\section*{The Floquet theorem and quasienergy zones}

\paragraph{Premises and conventions.} The state space has finite dimension $N$. The Hamiltonian is Hermitian, continuous in time and periodic:
\begin{equation}
H(t+T)=H(t),\qquad \omega=\frac{2\pi}{T}.
\end{equation}
``Periodic'' means with period $T$. The propagator is defined by
\begin{equation}\label{eq:schr}
i\hbar\,\partial_tU(t,t_0)=H(t)\,U(t,t_0),\qquad U(t_0,t_0)=1 .
\end{equation}
By the existence and uniqueness theorem for linear differential equations, a solution is fixed by its value at one time. The indices $k,m,n$ are integers, and $\equiv$ means equality modulo $\hbar\omega$.

\subsection*{Problem 1. The one-period propagator}
Show that $U$ is unitary and is unchanged when both times are shifted by $T$. Define $M(t_0)=U(t_0+T,t_0)$. Express $U(t+T,t_0)$ and $M(t_1)$ through $M(t_0)$.

\paragraph{Solution.} Equation \eqref{eq:schr} and its adjoint give $i\hbar\,\partial_t(U^\dagger U)=U^\dagger(H-H^\dagger)U=0$. Hence $U^\dagger U=1$, and in finite dimension $U$ is unitary.

As functions of $t$, both $U(t,t_1)U(t_1,t_0)$ and $U(t,t_0)$ solve the Schr\"odinger equation, and they agree at $t=t_1$. Therefore
\begin{equation}
U(t,t_0)=U(t,t_1)U(t_1,t_0),\qquad U(t_0,t_1)=U(t_1,t_0)^\dagger .
\end{equation}
Since $H$ is periodic, $U(t+T,t_0+T)$ also solves \eqref{eq:schr}, with the value $1$ at $t=t_0$. So it equals $U(t,t_0)$. Splitting the evolution at $t_0+T$ gives
\begin{equation}\label{eq:step}
U(t+T,t_0)=U(t+T,t_0+T)\,M(t_0)=U(t,t_0)\,M(t_0).
\end{equation}
Finally, write $M(t_1)=U(t_1+T,t_0)U(t_0,t_1)$ and use \eqref{eq:step}:
\begin{equation}\label{eq:Mconj}
M(t_1)=U(t_1,t_0)\,M(t_0)\,U(t_1,t_0)^\dagger .
\end{equation}

\subsection*{Problem 2. Factorising the propagator}
Construct a Hermitian $H_F[t_0]$ with $M(t_0)=e^{-iH_F[t_0]T/\hbar}$. Show that $U(t,t_0)$ is a periodic unitary operator times the evolution generated by $H_F[t_0]$.

\paragraph{Solution.} By the spectral theorem the unitary $M(t_0)$ has an orthonormal eigenbasis $\phi_\alpha$, $\alpha=1,\dots,N$. Its eigenvalues $\lambda_\alpha$, the Floquet multipliers, have modulus one. Choose a \emph{zone}, a half-open real interval
\begin{equation}
Z=[\epsilon_{\min},\,\epsilon_{\min}+\hbar\omega).
\end{equation}
The map $\epsilon\mapsto e^{-i\epsilon T/\hbar}$ takes $Z$ one-to-one onto the unit circle. Each multiplier thus fixes one \emph{quasienergy} $\epsilon_\alpha\in Z$, and these define the \emph{Floquet Hamiltonian}:
\begin{equation}\label{eq:HF}
\lambda_\alpha=e^{-i\epsilon_\alpha T/\hbar},\qquad
H_F[t_0]=\sum_\alpha\epsilon_\alpha\,|\phi_\alpha\rangle\langle\phi_\alpha| .
\end{equation}
This operator is Hermitian and exponentiates to $M(t_0)$. Equal multipliers receive equal quasienergies, so it does not depend on the basis chosen within a degenerate eigenspace.

Define $P(t,t_0)=U(t,t_0)\,e^{iH_F[t_0](t-t_0)/\hbar}$. It is a product of unitary operators, and $P(t_0,t_0)=1$. By \eqref{eq:step},
\begin{equation}
P(t+T,t_0)=U(t,t_0)\,M(t_0)\,e^{iH_F[t_0]T/\hbar}\,e^{iH_F[t_0](t-t_0)/\hbar}=P(t,t_0),
\end{equation}
because the two middle factors cancel. Hence
\begin{equation}\label{eq:floquet}
U(t,t_0)=P(t,t_0)\,e^{-iH_F[t_0](t-t_0)/\hbar}.
\end{equation}
At the stroboscopic times $t_0+kT$ we have $P=1$, so
\begin{equation}\label{eq:strobe}
U(t_0+kT,t_0)=e^{-iH_F[t_0]kT/\hbar}.
\end{equation}

\subsection*{Problem 3. Floquet states}
(a) Find a basis of solutions of the form $e^{-i\epsilon t/\hbar}u(t)$ with $u$ periodic. (b) Show that any nonzero solution of this form, with $\epsilon$ allowed to be complex, has a real $\epsilon$ congruent to one of the $\epsilon_\alpha$.

\paragraph{Solution.} (a) Apply \eqref{eq:floquet} to the initial state $e^{-i\epsilon_\alpha t_0/\hbar}\phi_\alpha$:
\begin{equation}\label{eq:states}
\psi_\alpha(t)=e^{-i\epsilon_\alpha t/\hbar}u_\alpha(t),\qquad
u_\alpha(t)=P(t,t_0)\phi_\alpha=u_\alpha(t+T).
\end{equation}
Since $P$ is unitary, the \emph{modes} $u_\alpha(t)$ form an orthonormal basis at each $t$. By linearity the general solution is
\begin{equation}
\psi(t)=\sum_\alpha b_\alpha\,e^{-i\epsilon_\alpha t/\hbar}u_\alpha(t),\qquad
b_\alpha=e^{i\epsilon_\alpha t_0/\hbar}\langle\phi_\alpha|\psi(t_0)\rangle .
\end{equation}
The $b_\alpha$ are constants, so the mode populations $|\langle u_\alpha(t)|\psi(t)\rangle|^2$ are conserved.

(b) Periodicity of $u$ gives
\begin{equation}
M(t_0)\psi(t_0)=\psi(t_0+T)=e^{-i\epsilon T/\hbar}\psi(t_0).
\end{equation}
Thus $e^{-i\epsilon T/\hbar}$ is one of the $\lambda_\alpha$. Its modulus $e^{T\,\mathrm{Im}\,\epsilon/\hbar}$ equals one, so $\epsilon$ is real. Its phase gives $\epsilon\equiv\epsilon_\alpha$. A superposition of Floquet states with different multipliers is no eigenvector of $M(t_0)$ and so is not itself of this form.

\subsection*{Problem 4. Changing the initial time}
Keep the zone fixed and replace $t_0$ by $t_1$. How do the quasienergies, $H_F$ and $P$ change?

\paragraph{Solution.} Put $V=U(t_1,t_0)$. By \eqref{eq:Mconj}, $M(t_1)$ has the eigenvectors $V\phi_\alpha$ and the same multipliers as $M(t_0)$. In the same zone these give the same $\epsilon_\alpha$: the quasienergies are independent of the initial time. Equation \eqref{eq:HF} then yields
\begin{equation}\label{eq:conj}
H_F[t_1]=V H_F[t_0]V^\dagger=P(t_1,t_0)\,H_F[t_0]\,P(t_1,t_0)^\dagger .
\end{equation}
The second form holds because the exponential in \eqref{eq:floquet} commutes with $H_F[t_0]$. Next insert $U(t,t_1)=U(t,t_0)V^\dagger$ and \eqref{eq:conj} into the definition of $P$:
\begin{equation}
P(t,t_1)=U(t,t_0)\,e^{iH_F[t_0](t-t_1)/\hbar}\,V^\dagger=P(t,t_0)\,P(t_1,t_0)^\dagger .
\end{equation}
So $P$ is periodic in both arguments, and $H_F[t_1]$ is periodic in $t_1$. With \eqref{eq:states}, equation \eqref{eq:conj} reads
\begin{equation}\label{eq:HFmodes}
H_F[t_1]=\sum_\alpha\epsilon_\alpha\,|u_\alpha(t_1)\rangle\langle u_\alpha(t_1)| .
\end{equation}
The eigenvalues stay fixed while the eigenvectors follow the modes. Conjugation preserves the spectrum, so \eqref{eq:conj} requires the same representatives $\epsilon_\alpha$ at both times.

\subsection*{Problem 5. The zone structure}
Let $K=H(t)-i\hbar\,\partial_t$ act on periodic state vectors, with the scalar product $T^{-1}\int_0^T\langle u|v\rangle\,dt$. (a) Find its spectrum. (b) Write its eigenvalue equation in Fourier components. (c) Find $\sum_\alpha\epsilon_\alpha$ modulo $\hbar\omega$. (d) Find the quasienergies of a constant $H$.

\paragraph{Solution.} (a) Substitution shows that $e^{-i\epsilon t/\hbar}u(t)$ solves the Schr\"odinger equation if and only if $Ku=\epsilon u$. The factor $e^{im\omega t}$ is periodic, so each mode has the \emph{replicas}
\begin{equation}\label{eq:replica}
u_{\alpha m}(t)=e^{im\omega t}u_\alpha(t),\qquad
\epsilon_{\alpha m}=\epsilon_\alpha+m\hbar\omega .
\end{equation}
All replicas describe one physical state, since $e^{-i\epsilon_{\alpha m}t/\hbar}u_{\alpha m}=\psi_\alpha$. As eigenvectors of $K$ they are orthonormal:
\begin{equation}
\frac1T\int_0^T e^{i(m'-m)\omega t}\langle u_\alpha|u_\beta\rangle\,dt=\delta_{\alpha\beta}\,\delta_{mm'} .
\end{equation}
They are also complete. To see this, expand a periodic vector in the basis $u_\alpha(t)$ at each $t$, and expand the periodic coefficients in Fourier series. The spectrum of $K$ is therefore the set of all $\epsilon_{\alpha m}$. It repeats with period $\hbar\omega$, and each zone holds $N$ eigenvalues, counted with multiplicity.

A change of zone replaces $\epsilon_\alpha$ by $\epsilon_\alpha+m_\alpha\hbar\omega$ with integers $m_\alpha$. Then
\begin{equation}
H_F\to H_F+\hbar\omega\sum_\alpha m_\alpha|\phi_\alpha\rangle\langle\phi_\alpha|,\qquad
P\to P\sum_\alpha e^{im_\alpha\omega(t-t_0)}|\phi_\alpha\rangle\langle\phi_\alpha| ,
\end{equation}
and the two changes cancel in \eqref{eq:floquet}. Quasienergies are thus points on a circle of circumference $\hbar\omega$: the two edges of a zone are identified.

(b) Write $u=\sum_n c_ne^{-in\omega t}$ and $H_k=T^{-1}\int_0^TH(t)e^{ik\omega t}dt$. The coefficient of $e^{-in\omega t}$ in $Ku=\epsilon u$ is
\begin{equation}\label{eq:fourier}
\sum_{n'}H_{n-n'}\,c_{n'}-n\hbar\omega\,c_n=\epsilon\,c_n .
\end{equation}
This eigenvalue problem is time independent. The replica \eqref{eq:replica} has the components $c_{n+m}$ in place of $c_n$.

(c) Liouville's formula gives $i\hbar\,\partial_t\det U=(\mathrm{tr}\,H)\det U$. Integrate over one period and use $\det M=\prod_\alpha\lambda_\alpha$:
\begin{equation}\label{eq:sum}
\sum_\alpha\epsilon_\alpha\equiv\frac1T\int_0^T\mathrm{tr}\,H(t)\,dt .
\end{equation}

(d) For constant $H$ with levels $E_\alpha$ we have $M=e^{-iHT/\hbar}$, so $\epsilon_\alpha\equiv E_\alpha$. The levels are folded into the zone. Two of them coincide there if and only if $E_\alpha-E_\beta$ is an integer multiple of $\hbar\omega$.

\paragraph{Result (Floquet theorem).} Under the stated premises the propagator has the form \eqref{eq:floquet}, with $P$ unitary and periodic and $H_F$ Hermitian. The states \eqref{eq:states} form a basis of solutions. Each quasienergy is real, defined modulo $\hbar\omega$ and independent of $t_0$. In a fixed zone $H_F[t_0]$ changes with $t_0$ by the unitary conjugation \eqref{eq:conj}.

\subsection*{Problem 6. Two levels in a rotating field}
Take the ordered basis $|e\rangle,|g\rangle$, with $\sigma_z|e\rangle=|e\rangle$ and $\sigma_z|g\rangle=-|g\rangle$, and
\begin{equation}
H(t)=\frac{\hbar\omega_0}{2}\sigma_z+\frac{\hbar\Omega}{2}\,(\sigma_x\cos\omega t+\sigma_y\sin\omega t),\qquad\Omega>0 .
\end{equation}
Define $\delta=\omega_0-\omega$ and $\Omega_R=\sqrt{\delta^2+\Omega^2}$, and assume $\Omega_R<\omega$. Find $P$ and $H_F[t_0]$ in the zone $Z_-=[-\hbar\omega,0)$. Then give the quasienergies in the centred zone $Z_0=[-\hbar\omega/2,\hbar\omega/2)$.

\paragraph{Solution.} The matrix $R(t)=\mathrm{diag}(e^{-i\omega t},1)$ is unitary and periodic. With $\psi=R\chi$, the vector $\chi$ evolves under
\begin{equation}
H_r=R^\dagger HR-i\hbar R^\dagger\dot R=-\frac{\hbar\omega}{2}+\frac{\hbar}{2}\,(\delta\,\sigma_z+\Omega\,\sigma_x),
\end{equation}
which is constant. Hence $U(t,t_0)=R(t)\,e^{-iH_r(t-t_0)/\hbar}R(t_0)^\dagger$. Since $(\delta\sigma_z+\Omega\sigma_x)^2=\Omega_R^2$, the eigenvalues of $H_r$ are
\begin{equation}\label{eq:rot}
\epsilon_\pm=-\frac{\hbar\omega}{2}\pm\frac{\hbar\Omega_R}{2}.
\end{equation}
Both lie in $Z_-$ because $\Omega_R<\omega$. Insert $R(t_0)^\dagger R(t_0)=1$ in front of the exponential and compare with \eqref{eq:floquet}. This gives $P(t,t_0)=R(t)R(t_0)^\dagger$ and $H_F[t_0]=R(t_0)H_rR(t_0)^\dagger$, that is,
\begin{equation}
H_F[t_0]=-\frac{\hbar\omega}{2}+\frac{\hbar}{2}\left[\delta\,\sigma_z+\Omega\,(\sigma_x\cos\omega t_0+\sigma_y\sin\omega t_0)\right].
\end{equation}
A change of $t_0$ rotates $H_F$ about the $z$ axis and leaves \eqref{eq:rot} unchanged. The sum $\epsilon_++\epsilon_-=-\hbar\omega\equiv0$ agrees with \eqref{eq:sum}, since $H$ is traceless.

In $Z_0$ the value $\epsilon_+$ is kept and $\epsilon_-$ is raised by $\hbar\omega$. The representatives are $\mp\hbar(\omega-\Omega_R)/2$. Their distance across the zone edge is $\hbar\Omega_R$. The undriven levels $\pm\hbar\omega_0/2$ meet at that edge when $\delta=0$, and the drive turns this crossing into a gap $\hbar\Omega$.

\subsection*{Problem 7. Two levels in a linearly polarised field}
With the same basis and the same definitions of $\delta$ and $\Omega_R$, take
\begin{equation}\label{eq:lin}
H(t)=\frac{\hbar\omega_0}{2}\sigma_z+\hbar\Omega\,\sigma_x\cos\omega t,\qquad
\Omega>0,\qquad |\delta|+2\Omega<\omega .
\end{equation}
(a) Reduce \eqref{eq:fourier} to a scalar recurrence and locate the quasienergies in $Z_-$. (b) Find their separation through second order in $\eta=\Omega_R/\omega$, for $\eta\to0$ at fixed $\delta/\Omega$.

\paragraph{Solution.} (a) The nonzero components are $H_0=\hbar\omega_0\sigma_z/2$ and $H_{\pm1}=\hbar\Omega\sigma_x/2$. Each coupling exchanges $g$ and $e$ and changes $n$ by one. So the amplitudes $z_n=\langle g|c_n\rangle$ for even $n$ and $z_n=\langle e|c_n\rangle$ for odd $n$ form a closed chain. The remaining amplitudes form this chain shifted by one step and give replicas. With $x=\epsilon/\hbar+\omega/2$,
\begin{equation}\label{eq:chain}
a_nz_n+\frac{\Omega}{2}\,(z_{n-1}+z_{n+1})=x\,z_n,\qquad
a_n=\Bigl(\frac12-n\Bigr)\omega-(-1)^n\frac{\omega_0}{2}.
\end{equation}
At $\delta=\Omega=0$ we have $a_0=a_1=0$, and the other $a_n$ are nonzero multiples of $2\omega$. The terms in $\delta$ and $\Omega$ have norm at most $|\delta|/2+\Omega<\omega/2$. By Weyl's inequality no eigenvalue moves by more than this norm, so two eigenvalues have $|x|<\omega/2$.

Since $a_{1-n}=-a_n$, the substitution $z_n\to(-1)^nz_{1-n}$ turns a solution with $x$ into one with $-x$. The two eigenvalues are therefore $x=\pm G/2$, with $0\le G<\omega$, and
\begin{equation}\label{eq:gap}
\epsilon_\pm=-\frac{\hbar\omega}{2}\pm\frac{\hbar G}{2},\qquad
\lambda_\pm=-e^{\mp i\pi G/\omega}.
\end{equation}
Both lie in $Z_-$, which by Problem 5 holds no further quasienergy.

(b) The central diagonal elements are $a_0=-\delta/2$ and $a_1=\delta/2$. Their neighbours are $a_{-1}=2\omega+\delta/2$ and $a_2=-2\omega-\delta/2$. For a normalised solution with $x=O(\eta\omega)$, rows $-1$ and $2$ of \eqref{eq:chain} give
\begin{equation}\label{eq:side}
z_{-1}=-\frac{\Omega}{4\omega}\,z_0+O(\eta^2),\qquad
z_2=\frac{\Omega}{4\omega}\,z_1+O(\eta^2).
\end{equation}
The amplitudes farther out are $O(\eta^2)$. Insert \eqref{eq:side} into rows $1$ and $0$. Up to terms $O(\eta^3\omega)$,
\begin{equation}\label{eq:eff}
\frac12\begin{pmatrix}\delta'&\Omega\\ \Omega&-\delta'\end{pmatrix}
\begin{pmatrix}z_1\\ z_0\end{pmatrix}
=x\begin{pmatrix}z_1\\ z_0\end{pmatrix},\qquad
\delta'=\delta+\frac{\Omega^2}{4\omega}.
\end{equation}
Hence
\begin{equation}\label{eq:G2}
G=G_2+O(\eta^3\omega),\qquad G_2=\sqrt{\delta'^2+\Omega^2}.
\end{equation}
At first order this is the gap $\Omega_R$ of Problem 6. At second order the detuning acquires the Bloch--Siegert shift $\Omega^2/(4\omega)$.

\subsection*{Problem 8. What depends on the initial time}
The system \eqref{eq:lin} starts in $|g\rangle$ at time $t_0$. For small $\eta$, find the probability $p_k$ of $|e\rangle$ at time $t_0+kT$, and separate the factors that do and do not depend on $t_0$.

\paragraph{Solution.} The projectors on the two modes are $(1\pm\mathbf s\cdot\boldsymbol\sigma)/2$, where $\mathbf s(t)=\langle u_+(t)|\boldsymbol\sigma|u_+(t)\rangle$ is a unit vector. Equations \eqref{eq:HFmodes} and \eqref{eq:gap} give
\begin{equation}\label{eq:HFs}
H_F[t_0]=-\frac{\hbar\omega}{2}+\frac{\hbar G}{2}\,\mathbf s(t_0)\cdot\boldsymbol\sigma .
\end{equation}
By \eqref{eq:strobe},
\begin{equation}
U(t_0+kT,t_0)=(-1)^k\left[\cos\frac{k\pi G}{\omega}-i\,\mathbf s(t_0)\cdot\boldsymbol\sigma\,\sin\frac{k\pi G}{\omega}\right].
\end{equation}
The squared modulus of the off-diagonal element is
\begin{equation}\label{eq:pk}
p_k=\left[1-s_z(t_0)^2\right]\sin^2\frac{k\pi G}{\omega}.
\end{equation}
To find $s_z$, take the $z_n$ real and sum the Fourier series of the upper mode:
\begin{equation}
u_+(t)=\left(z_1e^{-i\omega t}+z_{-1}e^{i\omega t}\right)|e\rangle+\left(z_0+z_2e^{-2i\omega t}\right)|g\rangle+O(\eta^2).
\end{equation}
With \eqref{eq:side}, $s_z=z_1^2-z_0^2-(\Omega/\omega)z_0z_1\cos2\omega t+O(\eta^2)$. The upper eigenvector of \eqref{eq:eff} has $z_1^2-z_0^2=\delta'/G_2$ and $2z_0z_1=\Omega/G_2$. The terms dropped in \eqref{eq:eff} change it by $O(\eta^2)$, their size divided by the gap. Therefore
\begin{equation}\label{eq:sz}
s_z(t_0)=\frac{1}{G_2}\left[\delta+\frac{\Omega^2}{4\omega}\,(1-2\cos2\omega t_0)\right]+O(\eta^2).
\end{equation}
The angular frequency $G$ of the population oscillation is a quasienergy difference divided by $\hbar$ and is independent of $t_0$. The amplitude comes from the eigenvectors of $H_F[t_0]$ and varies with $t_0$.

\subsection*{Problem 9. A model of the NH$_3$ inversion doublet at 24 GHz}
Model the doublet by two orthonormal configurations $|A\rangle$ and $|B\rangle$, mirror images with zero mean energy. They are coupled by the tunnelling element $-\hbar\omega_0/2$ and have dipole components $-d$ and $+d$ along the field. The model has no other levels and no damping. Take the assumed parameters $\omega_0/2\pi=23.8$ GHz and $d=1.5$ D; all results below are those of this model. The field is $\mathcal E_0\cos\omega t$, with $\omega/2\pi=24$ GHz and $\mathcal E_0=500$ V/cm.

(a) Find the zone width and the gap $G$. (b) List the quasienergies and their nearest replicas. (c) Starting from the lower level, find the first maximum of $p_k$ for $t_0=0$ and for $t_0=T/4$.

\paragraph{Solution.} (a) The field-free eigenstates are $|g\rangle=(|A\rangle+|B\rangle)/\sqrt2$ and $|e\rangle=(|A\rangle-|B\rangle)/\sqrt2$, with energies $\mp\hbar\omega_0/2$. In this basis the dipole operator is $\hat d=-d\,\sigma_x$. The interaction $-\hat d\,\mathcal E_0\cos\omega t$ then gives \eqref{eq:lin} with $\Omega=d\,\mathcal E_0/\hbar$.

The period is $T=41.7$ ps and the zone width is $\hbar\omega=0.0993$ meV. Further,
\begin{equation}
\frac{\Omega}{2\pi}=377.56\ \mathrm{MHz},\qquad
\frac{\delta}{2\pi}=-200\ \mathrm{MHz},\qquad
\eta=0.0178.
\end{equation}
The condition in \eqref{eq:lin} holds, since $(|\delta|+2\Omega)/\omega=0.0398$. The Bloch--Siegert shift, divided by $2\pi$, is 1.48 MHz. The gap follows at first order from \eqref{eq:rot}, at second order from \eqref{eq:G2}, and numerically from the two central eigenvalues of \eqref{eq:chain} truncated to $-4\le n\le5$:
\begin{equation}
\frac{\Omega_R}{2\pi}=427.259\ \mathrm{MHz},\quad
\frac{G_2}{2\pi}=426.566\ \mathrm{MHz},\quad
\frac{G}{2\pi}=426.558\ \mathrm{MHz}.
\end{equation}
Extending the chain to $-8\le n\le9$ leaves the printed value of $G$ unchanged. The second-order gap lies below the first-order one because the shift reduces the magnitude of the negative detuning.

(b) Equations \eqref{eq:gap} and \eqref{eq:replica}, with the numerical $G$ and $h=2\pi\hbar$, give:
\begin{center}
\begin{tabular}{rcc}
$m$ & $(\epsilon_-+m\hbar\omega)/h$ in GHz & $(\epsilon_++m\hbar\omega)/h$ in GHz\\
\hline
$-1$ & $-36.2133$ & $-35.7867$\\
$0$ & $-12.2133$ & $-11.7867$\\
$1$ & $11.7867$ & $12.2133$
\end{tabular}
\end{center}
Each column is one physical state. The zone $Z_-$ holds the row $m=0$. The centred zone $Z_0$ has its edges at $\pm12$ GHz and holds $\epsilon_+$ and $\epsilon_-+\hbar\omega$, at $\mp11.7867$ GHz. Without the field its two levels lie at $\mp11.9$ GHz. The drive thus widens the gap across the zone edge from 200 MHz to 426.6 MHz. In either zone the multipliers are $\lambda_\pm=-e^{\mp i\theta}$, with $\theta=\pi G/\omega=0.0558$.

What happens at the zone edge when the doublet is tuned through resonance? The plot shows the row $m=1$ of the table, computed from \eqref{eq:chain} as a function of $\omega_0$ at fixed $\omega/2\pi=24$ GHz and $\mathcal E_0=500$ V/cm, together with the undriven level $\hbar\omega_0/2$ and the replica $\hbar\omega-\hbar\omega_0/2$ of its partner. The undriven lines cross on the edge of $Z_0$ at $\omega_0=\omega$, whereas the driven quasienergies stay $\hbar G$ apart, with a smallest gap $G/2\pi$ close to $\Omega/2\pi=378$ MHz.

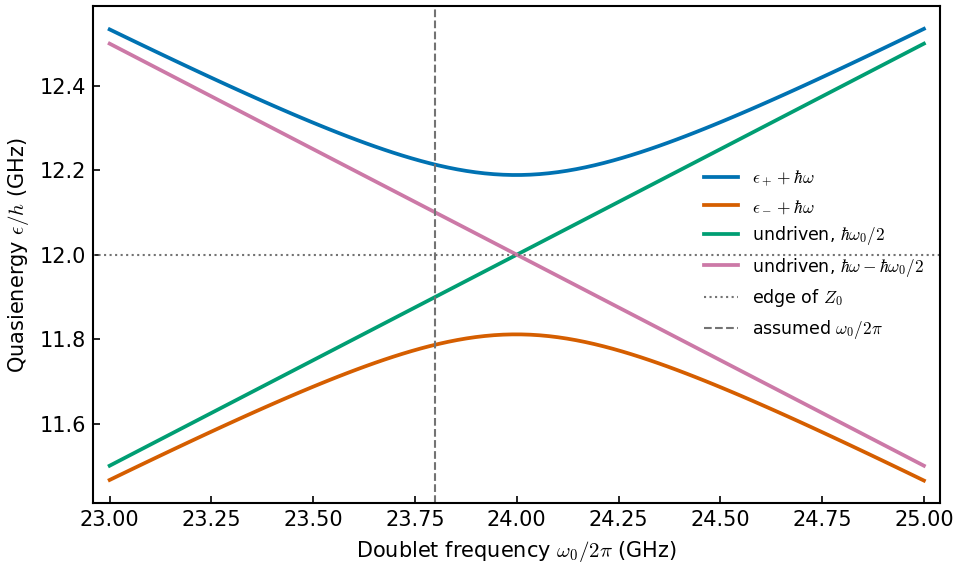

(c) By \eqref{eq:pk} the first maximum falls at the integer nearest to $\omega/(2G)=28.13$. For both initial times this is $k=28$, after 1.17 ns. Equations \eqref{eq:sz} and \eqref{eq:pk} give, up to terms $O(\eta^2)$,
\begin{equation}
\begin{aligned}
t_0&=0: & s_z&=-0.472, & p_k&=0.777,\\
t_0&=T/4: & s_z&=-0.458, & p_k&=0.790.
\end{aligned}
\end{equation}
The two Floquet Hamiltonians \eqref{eq:HFs} have different axes $\mathbf s$ and give different peak transfers. By \eqref{eq:conj} they are conjugate through $P(T/4,0)$, so they share the quasienergies in the table and the oscillation frequency $G/2\pi=426.6$ MHz.